# One-site density matrix embedding for the half-filled Hubbard model

## Problem

The Hubbard Hamiltonian on $N$ sites is

$$\hat H=\sum_{ij\sigma}h_{ij}\,c^\dagger_{i\sigma}c_{j\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad U\ge 0, \tag{1}$$

where $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on site $i$ and $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$. Treat it at half filling by density matrix embedding theory (DMET), with site $0$ as the impurity and a non-interacting bath.

- **(a)** Construct the bath orbital.
- **(b)** Relate the impurity–bath hopping to the free kinetic energy, and evaluate it for the linear chain.
- **(c)** Solve the embedded problem self-consistently.
- **(d)** Find the double occupancy and the energy per site in closed form.
- **(e)** Examine the limits of small and large $U$.
- **(f)** Evaluate the results for the infinite chain.

## Premises and conventions

**P1. Lattice.** The sites form two sublattices of equal size. The matrix $h$ is real and symmetric, and its non-zero elements connect different sublattices, so $h_{jj}=0$. Any site can be carried into any other by a symmetry of $h$. No eigenvalue of $h$ is zero. An infinite lattice is understood as the limit of such finite ones.

**P2. Filling.** There are $N$ electrons, $N/2$ of each spin.

**P3. Auxiliary system.** The bath is built from the ground-state determinant $\Phi$ of the one-particle matrix $h+u\mathbb{1}$. The correlation potential $u$ is the same on all sites and for both spins.

**P4. Non-interacting bath.** The embedding Hamiltonian contains $h$ projected on the impurity and bath orbitals. The impurity also carries the interaction $U$ and an adjustable potential $-\mu$. The bath orbital carries the potential $u$ and no two-electron term.

**P5. Self-consistency.** The impurity occupation in the embedded ground state equals that in $\Phi$.

**P6. Energy.** Each hopping term is shared equally between its two sites, so that $\hat H=\sum_i\hat H_i$ with

$$\hat H_i=\frac12\sum_{j\sigma}h_{ij}\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right)+U n_{i\uparrow}n_{i\downarrow}. \tag{2}$$

The DMET energy per site is $e=\langle\Psi|\hat H_0|\Psi\rangle$, where $\Psi$ is the embedded ground state including its frozen core.

The ket $|j\rangle$ is the orbital on site $j$. Capital letters label many-electron states. The phase of the bath orbital will be chosen so that the hopping matrix element is $-V$ with $V>0$.

## Solution

### (a) The bath orbital

**Step 1. The density matrix of the auxiliary system.** Let $P$ be the diagonal matrix with entries $+1$ on one sublattice and $-1$ on the other. By P1, $PhP=-h$. Hence $P$ maps an eigenvector of eigenvalue $\varepsilon$ to one of eigenvalue $-\varepsilon$. Since no eigenvalue vanishes, $N/2$ of them are negative.

Adding $u\mathbb 1$ shifts all eigenvalues equally and leaves the eigenvectors unchanged. At the fixed electron number of P2, the determinant $\Phi$ therefore fills the negative-energy orbitals of $h$ with both spins, whatever the value of $u$. Its density matrix for one spin, $D_{ij}=\langle\Phi|c^\dagger_{j\sigma}c_{i\sigma}|\Phi\rangle$, is the projector on those orbitals:

$$D=\tfrac12(\mathbb 1-s),\qquad s=\operatorname{sgn}h. \tag{3}$$

Here $s$ has the eigenvectors of $h$, with eigenvalues $\pm1$ according to the sign of $\varepsilon$. It is real and symmetric, commutes with $h$, and obeys $s^2=\mathbb 1$.

The sign function is odd, so $PsP=-s$. The diagonal elements of this equation read $s_{jj}=-s_{jj}$. Thus

$$s_{jj}=0,\qquad D_{jj}=\tfrac12, \tag{4}$$

and each site holds one electron on average.

**Step 2. Definition of the bath.** The vector $D|0\rangle$ is the projection of the impurity orbital on the occupied space. The bath orbital is defined as the normalised part of this vector that lies outside the impurity. By (3) and (4), that part is

$$D|0\rangle-D_{00}|0\rangle=-\tfrac12\,s|0\rangle .$$

Its squared norm is $\tfrac14\langle0|s^2|0\rangle=\tfrac14$. The bath orbital and its site amplitudes are therefore

$$|b\rangle=-s|0\rangle,\qquad \beta_j=\langle j|b\rangle=2D_{j0}\quad(j\ne0),\qquad\beta_0=0. \tag{5}$$

**Step 3. Separation of the core.** Equations (3) and (5) give $D|0\rangle=\tfrac12(|0\rangle+|b\rangle)$. Hence $(|0\rangle+|b\rangle)/\sqrt2$ is a normalised occupied orbital. Complete it to an orthonormal basis of the occupied space by $N/2-1$ further orbitals $|\varphi\rangle$, called the core.

Each core orbital obeys $D|\varphi\rangle=|\varphi\rangle$, or $s|\varphi\rangle=-|\varphi\rangle$, and is orthogonal to $D|0\rangle$. It follows that

$$\langle0|\varphi\rangle=\langle0|D|\varphi\rangle=0,\qquad\langle b|\varphi\rangle=-\langle0|s|\varphi\rangle=\langle0|\varphi\rangle=0 .$$

The core is thus orthogonal to both the impurity and the bath. A unitary change of the occupied orbitals changes a determinant by no more than a phase. With $c^\dagger_\sigma\equiv c^\dagger_{0\sigma}$ and $b^\dagger_\sigma=\sum_j\beta_jc^\dagger_{j\sigma}$, we may therefore write

$$|\Phi\rangle=\tfrac12\,(c^\dagger_\uparrow+b^\dagger_\uparrow)(c^\dagger_\downarrow+b^\dagger_\downarrow)\,|C\rangle, \tag{6}$$

where $|C\rangle$ is the doubly filled core with $N-2$ electrons.

When (6) is multiplied out, each of the four states of site $0$ is paired with one of four orthogonal states of its environment. This is the Schmidt decomposition of $\Phi$. The embedded problem keeps $|C\rangle$ frozen and distributes the remaining two electrons over the orbitals $|0\rangle$ and $|b\rangle$.

### (b) The impurity–bath hopping

**Step 4. Projection of $h$.** The impurity element is $h_{00}=0$ by P1. Since $s$ commutes with $h$ and $s^2=\mathbb 1$, the bath element also vanishes:

$$\langle b|h|b\rangle=\langle0|shs|0\rangle=h_{00}=0 .$$

The product $hs$ is the positive definite matrix $|h|$, whose eigenvalues are $|\varepsilon|$. The off-diagonal element is therefore

$$\langle0|h|b\rangle=-\langle0|hs|0\rangle=-|h|_{00}\equiv-V,\qquad V>0. \tag{7}$$

**Step 5. Relation to the free kinetic energy.** The kinetic energy per site of $\Phi$, counting both spins, is

$$e_0=\frac2N\operatorname{tr}(hD)=\frac1N\left(\operatorname{tr}h-\operatorname{tr}|h|\right)=-\frac1N\operatorname{tr}|h| .$$

All sites are equivalent, so each diagonal element of $|h|$ equals $\operatorname{tr}|h|/N$. Comparison with (7) gives

$$\boxed{V=-e_0=|e_0|} \tag{8}$$

The impurity–bath hopping equals the magnitude of the free kinetic energy per site, and it is independent of $U$.

**Step 6. The linear chain.** Take a ring with $h_{j,j\pm1}=-t$, $t>0$, and $N=4M+2$ sites, where $M$ is a positive integer. Its eigenvectors are plane waves with $k=2\pi m/N$ and energies $\varepsilon_k=-2t\cos k$. A zero eigenvalue would require $m=\pm N/4$, which is not an integer, so P1 holds.

The occupied orbitals have $|m|\le M$. Summing the geometric series gives

$$V=\frac{4t}{N}\sum_{m=-M}^{M}\cos\frac{2\pi m}{N}=\frac{4t}{N\sin(\pi/N)} .$$

As $N\to\infty$ this becomes

$$V=2\int_{-\pi/2}^{\pi/2}\frac{dk}{2\pi}\,2t\cos k=\frac{4t}{\pi}. \tag{9}$$

As a check, evaluate the bath amplitudes (5) for the infinite chain:

$$\beta_j=2\int_{-\pi/2}^{\pi/2}\frac{dk}{2\pi}\,\cos kj=\frac{2\sin(\pi j/2)}{\pi j}\qquad(j\neq0).$$

They vanish for even $j$, and their squares sum to $\frac{2}{\pi^2}\sum_{n\ge0}(n+\tfrac12)^{-2}=1$. Direct evaluation of the matrix element gives $\langle0|h|b\rangle=-t(\beta_1+\beta_{-1})=-4t/\pi$, in agreement with (9).

### (c) The embedded problem

**Step 7. The Hamiltonian.** Let $n_c$ and $n_b$ be the electron numbers of the impurity and the bath. By P4 and Step 4,

$$\hat H_{\rm emb}=\hat T+Un_{0\uparrow}n_{0\downarrow}-\mu n_c+un_b,\qquad\hat T=-V\sum_\sigma\left(c^\dagger_\sigma b_\sigma+b^\dagger_\sigma c_\sigma\right).$$

Since $n_b=2-n_c$, the two potentials combine into $2u-(u+\mu)n_c$. Drop the constant and put $\lambda=u+\mu$:

$$\hat H_{\rm emb}=\hat T+Un_{0\uparrow}n_{0\downarrow}-\lambda n_c. \tag{10}$$

**Step 8. The singlet matrix.** Two electrons in two orbitals form one triplet and three singlets, and (10) conserves the total spin. The triplet has one electron in each orbital. It is annihilated by $\hat T$, because a hop would produce a doubly occupied orbital, which is a singlet. Its energy is therefore $-\lambda$.

The singlets are

$$|A\rangle=c^\dagger_\uparrow c^\dagger_\downarrow|C\rangle,\qquad|S\rangle=\frac{c^\dagger_\uparrow b^\dagger_\downarrow+b^\dagger_\uparrow c^\dagger_\downarrow}{\sqrt2}|C\rangle,\qquad|B\rangle=b^\dagger_\uparrow b^\dagger_\downarrow|C\rangle .$$

Acting on $|A\rangle$, the operator $\hat T$ replaces either $c^\dagger$ by $b^\dagger$ in the same position and multiplies by $-V$. Thus $\hat T|A\rangle=-\sqrt2\,V|S\rangle$, and likewise $\hat T|B\rangle=-\sqrt2\,V|S\rangle$. In the order $A,S,B$, the Hamiltonian is

$$H_{\rm emb}=\begin{pmatrix}U-2\lambda&-\sqrt2\,V&0\\-\sqrt2\,V&-\lambda&-\sqrt2\,V\\0&-\sqrt2\,V&0\end{pmatrix}. \tag{11}$$

The off-diagonal elements are non-positive and link all three states. By the Perron–Frobenius theorem the lowest eigenvalue $E$ is non-degenerate, and its normalised amplitudes $x_A,x_S,x_B$ can all be taken positive.

The second row of the eigenvalue equation is $(-\lambda-E)x_S=\sqrt2\,V(x_A+x_B)$. Its right side is positive, so $E<-\lambda$. This singlet lies below the triplet and is the ground state.

**Step 9. Self-consistency.** Using the normalisation, the impurity occupation is

$$\langle n_c\rangle=2x_A^2+x_S^2=1+x_A^2-x_B^2 .$$

P5 and (4) require $\langle n_c\rangle=1$, which for positive amplitudes means $x_A=x_B$. The first and third rows of the eigenvalue equation are

$$(U-2\lambda-E)\,x_A=\sqrt2\,Vx_S,\qquad -E\,x_B=\sqrt2\,Vx_S .$$

The right sides are equal and non-zero. Hence $x_A=x_B$ if and only if $U-2\lambda-E=-E$, that is,

$$\lambda=U/2. \tag{12}$$

The solution for $\lambda$ is unique. Its division between $u$ and $\mu$ affects neither (10) nor $\Phi$. By Step 1 the bath orbital does not change when $u$ is updated, so no further iteration is needed.

**Step 10. Diagonalisation.** With (12), the states $A$ and $B$ both have the diagonal energy zero. The combination $(|A\rangle-|B\rangle)/\sqrt2$ decouples. The ground state lies in the plane of $|S\rangle$ and $|I\rangle=(|A\rangle+|B\rangle)/\sqrt2$, where the matrix is

$$\begin{pmatrix}-U/2&-2V\\-2V&0\end{pmatrix}. \tag{13}$$

Write $|\Psi\rangle=\cos\theta\,|S\rangle+\sin\theta\,|I\rangle$. The expectation value of (13) is

$$E(\theta)=-\frac U2\cos^2\theta-4V\sin\theta\cos\theta=-\frac U4-\frac14\left(U\cos2\theta+8V\sin2\theta\right).$$

The bracket is the scalar product of $(U,8V)$ with a unit vector, and it is largest when the two are parallel. Therefore

$$\cos2\theta=\frac UR,\qquad\sin2\theta=\frac{8V}{R},\qquad R=\sqrt{U^2+64V^2}, \tag{14}$$

and the ground-state eigenvalue is

$$E=-\frac{U+R}{4}. \tag{15}$$

### (d) Double occupancy and energy per site

**Step 11. Double occupancy.** Of the three singlets, $A$ is the one with a doubly occupied impurity. Its weight in $\Psi$ is $\tfrac12\sin^2\theta=\tfrac14(1-\cos2\theta)$. Hence $d=\langle n_{0\uparrow}n_{0\downarrow}\rangle$ is

$$\boxed{d=\frac14\left(1-\frac UR\right)} \tag{16}$$

**Step 12. The impurity–bath density matrix element.** The off-diagonal part of (13) is the operator $\hat T$, so

$$\langle\hat T\rangle=-2V\sin2\theta=-\frac{16V^2}{R}. \tag{17}$$

Define $\gamma=\langle c^\dagger_\sigma b_\sigma\rangle$. It is real because the amplitudes are real, and it is the same for both spins because $\Psi$ is a singlet. The four terms of $\hat T$ then give $\langle\hat T\rangle=-4V\gamma$, whence

$$\gamma=\frac{4V}{R}. \tag{18}$$

The Hellmann–Feynman theorem, applied to the non-degenerate eigenvalue (15), checks both steps. First, $V\,\partial E/\partial V=-16V^2/R$ reproduces (17). Second, with $\lambda=U/2$ the derivative $\partial E/\partial U$ must equal $d-\tfrac12\langle n_c\rangle=d-\tfrac12$. Differentiation of (15) gives $-\tfrac14(1+U/R)$, which reproduces (16).

**Step 13. Energy per site.** P6 requires $\langle c^\dagger_{0\sigma}c_{j\sigma}\rangle$ for $j\ne0$. Expand $c_{j\sigma}$ in an orthonormal basis made of the impurity, the bath, the core and the remaining empty orbitals. The impurity does not appear, and the bath appears with coefficient $\beta_j$.

Each core orbital is full in $\Psi$ and each remaining orbital is empty. A term that changes one of these occupations has zero expectation value. Consequently

$$\langle c^\dagger_{0\sigma}c_{j\sigma}\rangle=\beta_j\gamma .$$

The conjugate term in (2) has the same value and cancels the factor $\tfrac12$. The spin sum supplies a factor 2. With $\sum_jh_{0j}\beta_j=-V$ from (7), the kinetic part of $e$ is

$$e_{\rm kin}=2\gamma\sum_jh_{0j}\beta_j=-2V\gamma=-\frac{8V^2}{R}. \tag{19}$$

This is half of $\langle\hat T\rangle$. The potentials $u$ and $\mu$ are not part of (2) and do not enter. Adding the interaction energy $Ud$ gives

$$\boxed{e=-\frac{8V^2}{R}+\frac U4\left(1-\frac UR\right)} \tag{20}$$

Using (14) to express $V^2$ through $(R-U)(R+U)$ and taking out the common factor yields an equivalent form:

$$e=\frac{R-U}{8R}\left[-(R+U)+2U\right]=-\frac{(R-U)^2}{8R}. \tag{21}$$

Equations (16), (20) and (21) hold under P1–P6 for all $U\ge0$. The lattice enters them through the single quantity $V=|e_0|$.

### (e) Limits

**Step 14. Small $U$.** At $U=0$ we have $R=8V$, and the results reduce to

$$d=\tfrac14,\qquad\gamma=\tfrac12,\qquad e=-V=e_0 .$$

Also $\theta=\pi/4$, so $\Psi$ coincides with the determinant (6). That determinant is the ground state of (1) at $U=0$. The embedding is therefore exact at $U=0$.

For $U\ll V$, insert $\frac{1}{R}=\frac{1}{8V}-\frac{U^2}{1024V^3}+O(U^4/V^5)$ into (20):

$$e=-V+\frac U4-\frac{3U^2}{128V}+O\!\left(\frac{U^4}{V^3}\right). \tag{22}$$

First-order perturbation theory for (1) gives the shift per site $U\langle\Phi|n_{0\uparrow}n_{0\downarrow}|\Phi\rangle=UD_{00}^2=U/4$. The linear term of (22) agrees with it.

**Step 15. Large $U$.** For $U>8V$ the binomial series gives

$$\frac1R=\frac1U\left(1-\frac{32V^2}{U^2}+\frac{1536V^4}{U^4}-\dots\right).$$

The two parts of (20) become

$$e_{\rm kin}=-\frac{8V^2}{U}+\frac{256V^4}{U^3}+\dots,\qquad Ud=\frac{8V^2}{U}-\frac{384V^4}{U^3}+\dots$$

The terms of order $1/U$ cancel, and

$$\boxed{e=-\frac{128V^4}{U^3}+O\!\left(\frac{V^6}{U^5}\right)} \tag{23}$$

The cancellation follows from P4 and P6 together. To leading order the two-orbital cluster has the hopping energy $-16V^2/U$ and the interaction energy $8V^2/U$. The site energy receives half of the first. It receives all of the second, because the bath carries no interaction.

**Step 16. The chain does have an energy gain of order $t^2/U$.** To show that the term absent from (23) belongs in the ground-state energy of (1), construct a variational bound. Divide the ring into $N/2$ disjoint pairs of neighbouring sites. Put two electrons on each pair, in the lowest singlet of that isolated pair.

Within a pair both sites carry the interaction $U$, and the hopping element is $-t$. The construction of part (c) gives, in the basis $S,I$, the matrix

$$\begin{pmatrix}0&-2t\\-2t&U\end{pmatrix},$$

whose lower eigenvalue is $\tfrac12\left(U-\sqrt{U^2+16t^2}\right)$.

A hop between two pairs changes their electron numbers, so it has zero expectation value in the product state. By the variational principle, the ground-state energy per site $e_{\rm gs}$ of the chain obeys

$$e_{\rm gs}\le e_{\rm pair}=\frac{U-\sqrt{U^2+16t^2}}{4}=-\frac{2t^2}{U}+O\!\left(\frac{t^4}{U^3}\right). \tag{24}$$

As $U\to\infty$, the product $Ue_{\rm gs}$ is bounded above by a quantity that tends to $-2t^2$, whereas (23) gives $Ue\to0$. Under P1–P6, with the uniform, spin-independent potential $u$ and the site energy (2), the embedding therefore lacks the $t^2/U$ term of the chain.

### (f) Numerical illustration: the infinite chain

Take $t$ as the unit of energy. Equation (9) gives $V/t=4/\pi$ = 1.2732.

For $U/t$ = 4, equation (14) gives $R/t$ = 10.943. The double occupancy (16) is $d$ = 0.1586, and the density matrix element (18) is $\gamma$ = 0.4654. The kinetic part (19) is -1.1851 $t$ and the interaction part is 0.6345 $t$. Their sum is the energy per site, $e$ = -0.5507 $t$.

The table applies the same formulas at several interaction strengths and lists the bound (24) beside them.

| $U/t$ | $d$ | $e_{\rm kin}/t$ | $Ud/t$ | $e/t$ | $e_{\rm pair}/t$ |
|---|---|---|---|---|---|
| 0 | 0.25000 | -1.27324 | 0 | -1.27324 | -1.00000 |
| 4 | 0.15862 | -1.18513 | 0.63448 | -0.55066 | -0.41421 |
| 16 | 0.03911 | -0.68377 | 0.62575 | -0.05802 | -0.12311 |
| 64 | 0.00311 | -0.20012 | 0.19887 | -0.00125 | -0.03122 |

The first row reproduces the free energy per site $e_0=-4t/\pi$. In the last two rows $e$ lies above $e_{\rm pair}$, and hence above the ground-state energy of the chain.

The energy gain per site, $-e/t$, is plotted against $U/t$ on logarithmic axes for the infinite chain, $V/t$ = 1.2732, together with the leading term of (23) and the gain $-e_{\rm pair}/t$ of the pair state. At large $U$ the DMET curve joins the $U^{-3}$ line, whereas the pair curve falls only as $1/U$. The DMET and pair curves cross at $U/t$ = 8.0, beyond which the embedding gains less energy than the variational bound (24) guarantees.

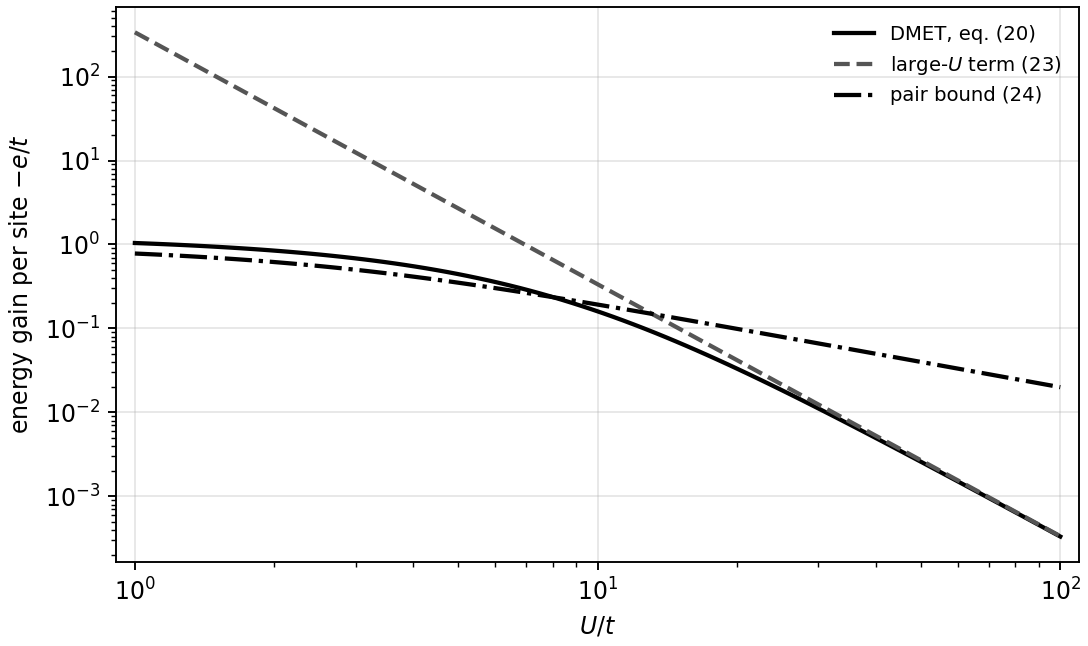

At $U/t$ = 64 the kinetic and interaction parts cancel to less than one hundredth of either. The remainder, -0.00125 $t$, compares with -0.00128 $t$ from the leading term of (23). At this interaction strength $Ue/t^2$ = −0.0801, whereas (24) requires $Ue_{\rm gs}/t^2\le$ −1.998.